Interaction, deformation and binding energy in the harmonic limit

1. Premises and conventions

P1. The nuclei move on Born–Oppenheimer ground-state surfaces: E_A and E_B for the isolated monomers A and B, E_AB for the dimer. The surfaces are smooth near the geometries considered. No external field acts, so no energy depends on overall position or orientation. When the monomers are pulled apart at fixed shapes, E_AB tends to E_A + E_B.

P2. The monomers and the dimer are nonlinear. Monomer X (X = A, B) has N_X atoms and 3N_X − 6 internal coordinates. These form a column q_X, measured from the equilibrium geometry of the isolated monomer. The column q stacks q_A and q_B. The dimer has 3(N_A + N_B) − 6 internal coordinates, six more than q holds. These six, called R, fix the position and orientation of B relative to A.

P3. Each isolated monomer has a minimum at q_X = 0. Its Hessian H_X, the symmetric matrix of second derivatives of E_X there, is positive definite and hence invertible.

P4. With the monomers frozen at q = 0, the dimer energy has a minimum at R = R₀, with a positive definite Hessian M in the coordinates R. Write s = R − R₀.

Signs. Interaction and binding energies are negative when the dimer lies below its reference. The dissociation energies Dₑ and D₀ are positive for a bound dimer. A gradient is a derivative of the energy; the force is its negative. The superscript ᵀ denotes the transpose. An asterisk marks coordinates at the minimum of the fully relaxed dimer.

2. The decomposition

The supermolecular interaction energy compares the dimer with separated monomers that keep the shapes they have in the dimer:

W(q, R) = E_AB(q, R) − E_A(q_A) − E_B(q_B).   (1)

By P1, W vanishes at infinite separation for any q. The deformation energy is the cost of giving an isolated monomer that shape:

U_X(q_X) = E_X(q_X) − E_X(0),   U(q) = U_A + U_B.   (2)

Add (1) and (2). The energies of the deformed monomers cancel, which leaves the dimer energy measured from the relaxed, separated monomers:

V(q, R) = E_AB(q, R) − E_A(0) − E_B(0) = W(q, R) + U(q).   (3)

At the dimer minimum (q*, R*), call the values of V, W and U_X the binding energy E_bind, the interaction energy E_int and the deformation energies E_def,X. Then

E_bind = E_int + E_def,A + E_def,B,   Dₑ = −E_bind.   (4)

No expansion has been made, so (4) holds for any shape of the surfaces. Below, E_def stands for the sum E_def,A + E_def,B.

The frozen dimer of P4 is a second reference. Since U(0) = 0, its interaction and binding energies coincide: E_int⁰ = W(0, R₀) = V(0, R₀). Define the change of interaction energy on relaxation, ΔE_int = E_int − E_int⁰, and the relaxation energy

E_rel = E_bind − E_int⁰ = ΔE_int + E_def.   (5)

Suppose that (q*, R*) is the lowest point of V in a region that contains (0, R₀) and in which U ≥ 0. The first condition gives E_bind ≤ E_int⁰. The second, with (4), gives E_int ≤ E_bind. Together,

E_int ≤ E_bind ≤ E_int⁰.   (6)

Thus −E_int⁰ is a lower bound and −E_int an upper bound on Dₑ.

3. The harmonic limit

Two further premises define the limit.

P5. The monomers are harmonic: U = ½ qᵀHq. Here H is block diagonal with blocks H_A and H_B, because U is a sum of one term for each monomer. By P3 there is no linear term, and H is positive definite.

P6. The partner acts on each monomer through a constant gradient:

W = E_int⁰ + gᵀq + ½ sᵀMs,   g = ∂W/∂q at (0, R₀).   (7)

By P4 there is no term linear in s. The gradient of U vanishes at q = 0, so g is also the gradient of the total energy E_AB with respect to q at the frozen geometry.

Insert P5 and P6 in (3):

V = E_int⁰ + gᵀq + ½ qᵀHq + ½ sᵀMs.   (8)

Step 1: the displacement. Since H is symmetric, the gradient of ½ qᵀHq is Hq. The conditions for a stationary point are Ms = 0 and g + Hq = 0. Both matrices are invertible, so s* = 0 and the monomers are displaced by

Δq = q* = −H⁻¹g.   (9)

At this displacement the restoring force −HΔq cancels the force −g of the partner.

Step 2: the point is the minimum. With HΔq = −g,

½ (q − Δq)ᵀH(q − Δq) = ½ qᵀHq + gᵀq + ½ gᵀH⁻¹g.

Hence (8) can be written

V = E_int⁰ − ½ gᵀH⁻¹g + ½ (q − Δq)ᵀH(q − Δq) + ½ sᵀMs.   (10)

The last two terms are positive definite forms in q − Δq and s. So (9), with s = 0, is the unique minimum of (8).

Step 3: the deformation energy. Put (9) into P5 and use the symmetry of H⁻¹:

E_def = ½ ΔqᵀHΔq = ½ gᵀH⁻¹HH⁻¹g = +½ gᵀH⁻¹g.   (11)

The inverse of a positive definite matrix is positive definite, so E_def > 0 for g ≠ 0.

Step 4: the change of interaction energy. Put (9) and s = 0 into (7):

ΔE_int = gᵀΔq = −gᵀH⁻¹g = −2E_def.   (12)

Step 5: the balance. Add (11) and (12) as in (5):

E_rel = −½ gᵀH⁻¹g = −E_def.   (13)

This agrees with the constant in (10). Half of the interaction energy gained pays for the deformation; the other half is the net gain. The binding energy therefore has three equal forms:

E_bind = E_int + E_def = E_int⁰ − E_def = ½ (E_int⁰ + E_int).   (14)

It lies at the midpoint of the bounds (6). The deformation energy is added to the interaction energy of the relaxed geometry, but subtracted from that of the frozen geometry. Reversing g reverses Δq and leaves (11)–(13) unchanged.

4. Consequences of the quadratic form

(a) Each monomer relaxes separately. The inverse of a block diagonal matrix is block diagonal. With g split into g_A and g_B,

Δq_X = −H_X⁻¹g_X,   E_def,X = ½ g_XᵀH_X⁻¹g_X.   (15)

Monomer X contributes −2E_def,X to ΔE_int and −E_def,X to E_rel.

(b) A gradient on one coordinate. Let g₁ be the single nonzero component of g. Then

Δq_j = −(H⁻¹)_j1 g₁,   E_def = ½ (H⁻¹)₁₁ g₁².   (16)

Other coordinates move as well if H⁻¹ couples them to the first. For two coordinates, inversion of the 2 × 2 matrix gives (H⁻¹)₁₁ = 1/(H₁₁ − H₁₂²/H₂₂), which is at least 1/H₁₁. Letting the second coordinate follow thus increases both the deformation energy and the net gain when H₁₂ ≠ 0.

(c) The choice of coordinates drops out. Put q = Jq′ with J constant and invertible. Then g′ = Jᵀg and H′ = JᵀHJ, so

g′ᵀ(H′)⁻¹g′ = gᵀJ J⁻¹H⁻¹(Jᵀ)⁻¹ Jᵀg = gᵀH⁻¹g.

The energies (11)–(13) are the same in both sets of coordinates.

(d) Normal modes contribute additively. Let the vibrational kinetic energy of the free monomers be a positive definite quadratic form in dq/dt with constant coefficients. By the theorem on simultaneous diagonalisation, J can be chosen to turn its matrix into the unit matrix and H′ into the diagonal matrix of the squared angular frequencies ω_j². In these mass-weighted normal coordinates,

Δq′_j = −g′_j/ω_j²,   E_def = Σ_j (g′_j)²/(2ω_j²).   (17)

At equal mass-weighted gradient, the mode of lower frequency stores more deformation energy.

5. The factor 2 and the first correction

Drop P5 and P6 and keep P1–P4. Scale the interaction by a parameter λ > 0:

V_λ = U + λW.

The original dimer is λ = 1. For general λ the interaction energy is λW and the frozen reference is λE_int⁰. Follow the minimum that tends to (0, R₀) as λ → 0. Taylor's theorem gives

U = ½ qᵀHq + (1/6) f[q, q, q] + O(q⁴),   (18)

W = E_int⁰ + gᵀq + ½ qᵀKq + qᵀCs + ½ sᵀMs + terms of third order.   (19)

Here f[q, q, q] = Σ f_ijl q_i q_j q_l, and the f_ijl are the third derivatives of U at q = 0. The matrices K = ∂²W/∂q∂q and C = ∂²W/∂q∂s are taken at (0, R₀).

Step 1: eliminate s. Since U does not depend on s, the condition on s is ∂W/∂s = 0, whatever λ is. To first order it reads Cᵀq + Ms = 0. As M is invertible, the implicit function theorem gives s = −M⁻¹Cᵀq + O(q²). The two terms of (19) that contain s become −qᵀCM⁻¹Cᵀq and +½ qᵀCM⁻¹Cᵀq. Along this path,

W = E_int⁰ + gᵀq + ½ qᵀK_r q + O(q³),   K_r = K − CM⁻¹Cᵀ.   (20)

Relaxation of the intermolecular coordinates changes the curvature of W and leaves g as it was.

Step 2: expand the minimum. At λ = 0 the function U + λW, with W from (20), is stationary at q = 0 and has the invertible Hessian H. The same theorem gives a smooth solution q* = λa + λ²b + O(λ³). The terms of order λ in the stationarity condition give Ha + g = 0, so a = −H⁻¹g. Insert q* in (18) and (20) and collect powers:

E_bind(λ) = λE_int⁰ + λ²(gᵀa + ½ aᵀHa) + λ³{(g + Ha)ᵀb + ½ aᵀK_r a + (1/6) f[a, a, a]} + O(λ⁴).

The term with b vanishes because g + Ha = 0. Therefore

E_bind(λ) = λE_int⁰ − λ²ε + λ³δ + O(λ⁴),   (21)

ε = ½ gᵀH⁻¹g,   δ = ½ aᵀK_r a + (1/6) f[a, a, a].   (22)

Step 3: split the binding energy. Differentiate E_bind(λ) = V_λ(q*, R*) by the chain rule. The terms from the motion of q* and R* vanish, since V_λ is stationary there. The explicit dependence remains: dE_bind/dλ = W(q*, R*). Multiply by λ and use (4):

E_int = λ dE_bind/dλ,   E_def = E_bind − λ dE_bind/dλ.   (23)

A term of order λⁿ in E_bind thus appears n times in E_int and 1 − n times in E_def. Applied to (21), this gives

ΔE_int = −2λ²ε + 3λ³δ + O(λ⁴),
E_def = λ²ε − 2λ³δ + O(λ⁴),
E_rel = −λ²ε + λ³δ + O(λ⁴).   (24)

The factor 2 in (12) is the ratio n/(n − 1) for n = 2, the order in λ at which relaxation begins. For any surfaces that satisfy P1–P4, equations (11)–(13) are the leading terms for weak coupling. For g ≠ 0, division of the first line of (24) by the second gives

−ΔE_int/E_def = 2 + λδ/ε + O(λ²).   (25)

The ratio δ/ε measures the first departure from the harmonic limit. Monomer anharmonicity, the curvature of the interaction and intermolecular relaxation all enter at this order.

6. Zero-point energy and D₀

P7. The vibrations of each species are treated as harmonic about its own minimum and as separate from overall rotation. Each species is in its nonrotating vibrational ground state.

Each normal mode is then a quantum oscillator with lowest level ½ ħω_j. The zero-point energy of a species is ZPE = ½ ħ Σ_j ω_j. The energy needed to take the dimer from its ground level to the ground levels of the separated monomers is

D₀ = [E_A(0) + ZPE_A + E_B(0) + ZPE_B] − [E_AB(q*, R*) + ZPE_AB].

By (3) and (4) the electronic energies combine to Dₑ. Hence

D₀ = Dₑ − ΔZPE,   ΔZPE = ZPE_AB − ZPE_A − ZPE_B.   (26)

By P2 the dimer has six more modes than the two monomers together. Pair each monomer mode with one dimer mode, call the difference of their frequencies Δω_j, and call the six unpaired modes intermolecular:

ΔZPE = ½ ħ Σ_intra Δω_j + ½ ħ Σ_inter ω_j.   (27)

The total does not depend on the pairing, since each frequency is counted once.

P8. The vibrational kinetic energy of the dimer has constant coefficients and no cross terms between q and s. Its part in q is that of the free monomers.

Under P5, P6 and P8 the motions in q and s separate. By (10) the potential for q is the monomer potential, translated by Δq and lowered by a constant. A translation leaves the spectrum unchanged, so the gradient lowers each level by the same amount ½ gᵀH⁻¹g. All Δω_j vanish, and

D₀ = −E_int⁰ + ½ gᵀH⁻¹g − ½ ħ Σ_inter ω_j.   (28)

Under these premises a constant gradient changes a bond length without changing a vibrational frequency.

7. One stretch and one intermolecular coordinate

Take three bodies on a line, in the order 1, 2, 3, with masses m₁, m₂, m₃. Bodies 1 and 2 form the donor monomer and body 3 is the acceptor. Let q be the extension of the bond 1–2. Let s be the change in the distance from the centre of mass of the donor to body 3.

The kinetic energy of two bodies is that of their centre of mass plus that of their relative motion. Apply this first to bodies 1 and 2, then to the donor and body 3. With the overall translation removed, there remains

½ μ (dq/dt)² + ½ μ_s (ds/dt)²,
μ = m₁m₂/(m₁ + m₂),   μ_s = (m₁ + m₂)m₃/(m₁ + m₂ + m₃).

So P8 holds. Write k for the single element of H, and define the model by the terms shown in (18) and (19):

U = ½ kq² + (1/6) fq³,   W = E_int⁰ + gq + ½ Kq² + Cqs + ½ Ms².   (29)

Then a = −g/k, ε = g²/(2k), K_r = K − C²/M and δ = ½ K_r a² + (1/6) fa³.

For U + λW the stationarity conditions are s = −Cq/M and λg + k_λ q + ½ fq² = 0, where k_λ = k + λK_r. The root that tends to zero with λ is

q* = −2λg/[k_λ + √(k_λ² − 2λfg)],   s* = −Cq*/M.   (30)

Take k_λ and the radicand to be positive. The curvature along the path s = −Cq/M is k_λ + fq* = √(k_λ² − 2λfg) > 0. Since M > 0 as well, (30) is a local minimum.

The mass-weighted Hessian at this point has diagonal elements α = (k + λK + fq*)/μ and β = λM/μ_s, and off-diagonal element γ = λC/√(μμ_s). Its eigenvalues are the squared frequencies:

ω±² = ½ (α + β) ± √[¼ (α − β)² + γ²].   (31)

The free donor has ω₀ = √(k/μ). As λ → 0, α tends to ω₀² while β and γ are of order λ. Expansion of the root gives ω₊² = α + O(λ²). With q* = λa + O(λ²),

(ω₊ − ω₀)/ω₀ = λ(K + fa)/(2k) + O(λ²).   (32)

If K + fa ≠ 0, the zero-point energy of the stretch changes at first order in λ, whereas E_rel begins at second order. For sufficiently weak coupling this change of zero-point energy then exceeds E_rel in magnitude.

8. Illustration: the O–H donor stretch in a model water dimer

Body 2 is the hydrogen atom of the hydrogen bond, body 1 the remaining OH group of the donor, and body 3 the acceptor molecule. Set λ = 1. The given atomic masses, 1.008 amu for H and 15.999 amu for O, yield μ = 0.952 amu and μ_s = 9.01 amu.

The following parameters are assumed, so all results are those of the model:

frozen interaction energy: E_int⁰ = −200 meV
O–H force constant: k = 50 eV/Å²
gradient on the O–H bond: g = −0.3 eV/Å
cubic constant: f = −300 eV/Å³
curvature of the interaction: K = −1 eV/Å²
coupling of q and s: C = 0.3 eV/Å²
intermolecular force constant: M = 1 eV/Å²

The other five intramolecular coordinates are assumed to feel no gradient, to be uncoupled and to keep their frequencies. The acceptor therefore has no deformation energy. The other five intermolecular modes are taken as uncoupled oscillators with assumed wavenumbers 100, 150, 200, 350 and 600 cm⁻¹. A wavenumber is ω/(2πc), with c the speed of light.

Harmonic limit (f, K and C set to zero). The gradient is negative, so the partner pulls the hydrogen atom outward. Equation (9) lengthens the bond by Δq = 0.00600 Å. Equations (11) and (12) give E_def = 0.900 meV and ΔE_int = -1.800 meV. Thus E_int = -201.80 meV and, by (14), E_bind = -200.90 meV.

Full model. Equation (30) gives q* = 0.00625 Å and s* = −0.00188 Å: the bond lengthens and the monomers move closer. The third-order coefficient is δ = −0.0304 meV, so δ/ε = −0.0338. The three columns below come from (11)–(13), from (24), and from (29) evaluated at (30). Energies are in meV.

           harmonic    third order    full model
E_def      0.900       0.961          0.965
ΔE_int     -1.800      -1.891         -1.897
E_rel      -0.900      -0.930         -0.932

The ratio −ΔE_int/E_def is 1.965 in the full model, against 1.966 from (25) and 2 in the harmonic limit. The harmonic limit recovers 96.6 % of the relaxation energy. The full model has E_int = -201.90 meV and E_bind = -200.93 meV, in the order required by (6).

The curve of ΔE_int falls about twice as far as that of E_def rises, whichever sign the gradient has, so their sum E_rel nearly mirrors E_def. The figure shows the three energies against g in the harmonic limit and in the full model, with k, f, K, C and M held at their assumed values and a vertical line at the g = −0.3 eV/Å of the table. The harmonic parabolas are even in g, whereas the full model departs from them most at large negative g, where the stretched bond softens and all three energies are larger in magnitude.

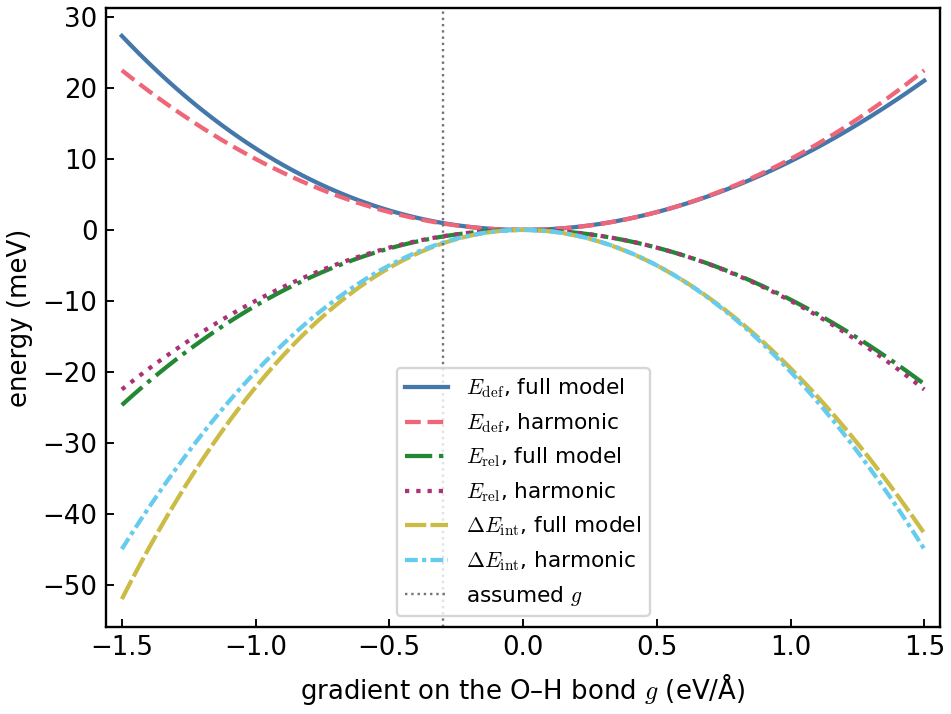

Zero-point energy. The free O–H stretch lies at 3780 cm⁻¹. In the harmonic limit it stays there, and the intermolecular stretch, with ω = √(M/μ_s), lies at 173.8 cm⁻¹. Equation (28) gives D₀ = 103.3 meV.

In the full model, (31) puts the two stretches at 3670 and 173.6 cm⁻¹. The O–H stretch shifts by -110 cm⁻¹; the first-order formula (32) gives -106 cm⁻¹. In (27) this shift contributes -6.8 meV and the six intermolecular modes contribute 97.5 meV, so ΔZPE = 90.7 meV. Equations (4) and (26) then give

Dₑ = 200.9 meV = 19.4 kJ/mol,
D₀ = 110.2 meV = 10.6 kJ/mol.

In this model, the relaxation energy contributes 0.93 meV to Dₑ and hence to D₀. The lowered O–H frequency contributes a larger amount to D₀, 6.8 meV. The zero-point energy of the intermolecular modes outweighs both, so D₀ lies below the frozen-monomer well depth −E_int⁰.